A (001) layer under 1 % biaxial compression shows a smaller heavy-hole–light-hole splitting than expected. Either the deformation potential $b$ is smaller in magnitude than assumed, or strain mixes the light hole with the split-off band. The black dot marks where the two explanations agree: the dotted four-band line, with refitted $b$, meets the solid six-band curve. The curves describe a bulk model crystal at the zone centre, with round parameters and linear strain coupling.

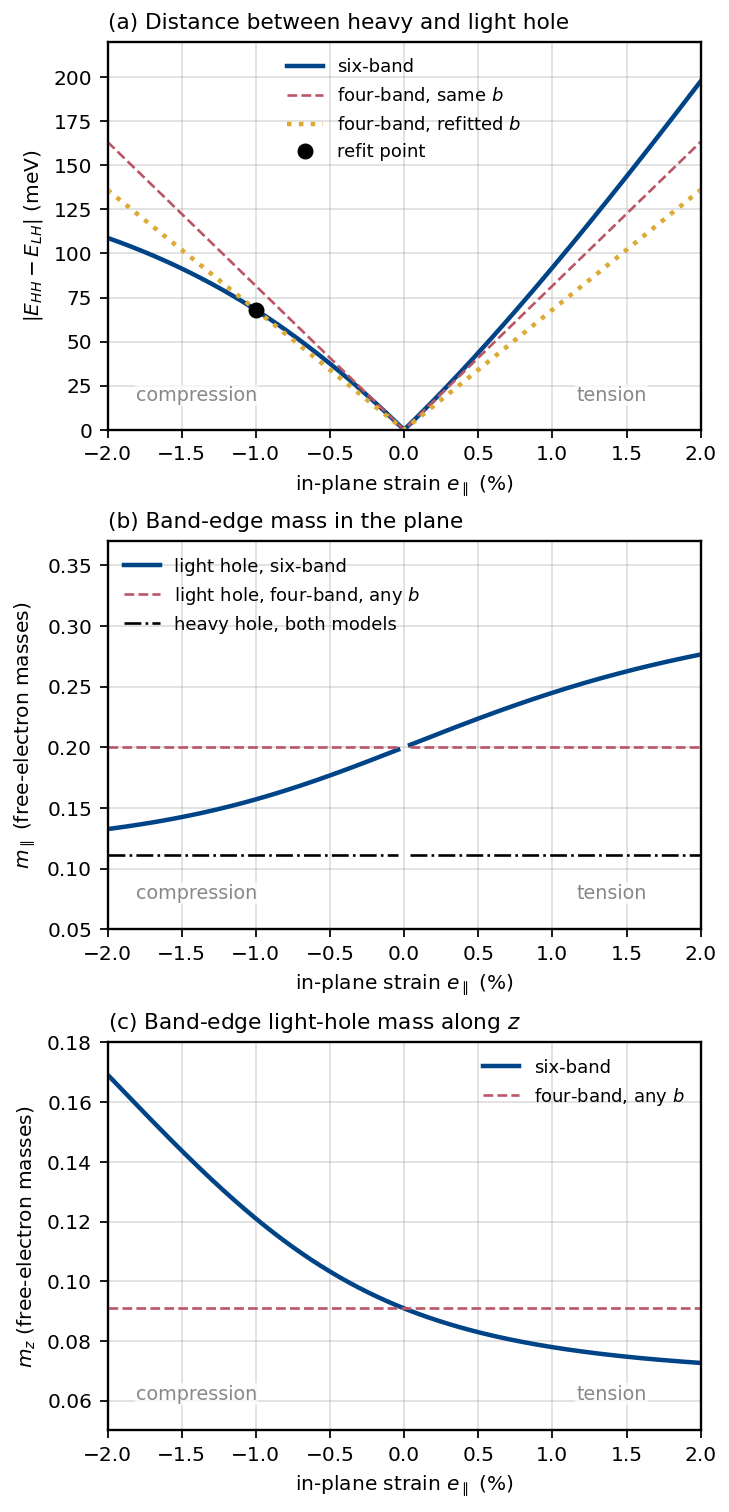

Reading the solid curve in panel (a) at equal and opposite strains, to about ±2 meV:

| Strain magnitude (%) | Compression (meV) | Tension (meV) | Mean $M$ (meV) | Half-difference $d$ (meV) |
|---:|---:|---:|---:|---:|
| 0.5 | 38 | 44 | 41 | 3 |
| 1.0 | 68 | 92 | 80 | 12 |
| 2.0 | 109 | 198 | 154 | 45 |

The half-difference roughly quadruples each time the strain doubles. Now place the means on the tension side of panel (a). The first two lie close to one of the straight lines, and that line carries the $b$ to keep.

Both patterns follow from level repulsion. Let $2|S|$ be the four-band splitting and $\Delta$ the spin-orbit splitting. At weak strain, mixing raises the light hole by about $2S^2/\Delta$ for either sign of strain, which narrows the splitting in compression and widens it in tension. Hence $M\approx2|S|$, $d\approx2S^2/\Delta$, and

$$\Delta\approx\frac{M^2}{2d}=\frac{80^2}{24}\approx270\ \text{meV}.$$

**The measurement.** Grow a partner layer at +1 % and measure its splitting by photoreflectance. A smaller $|b|$ alone predicts the height of the black dot again; mixing predicts 24 meV more. A strain error of 0.1 % shifts the refitted prediction by only 7 meV. Both layers must stay fully strained yet be thick enough for negligible confinement, which acts like compression.

Then measure $\Delta$ independently. A quadratic strain term could also produce $d$, but would have no reason to satisfy $M^2/2d\approx\Delta$.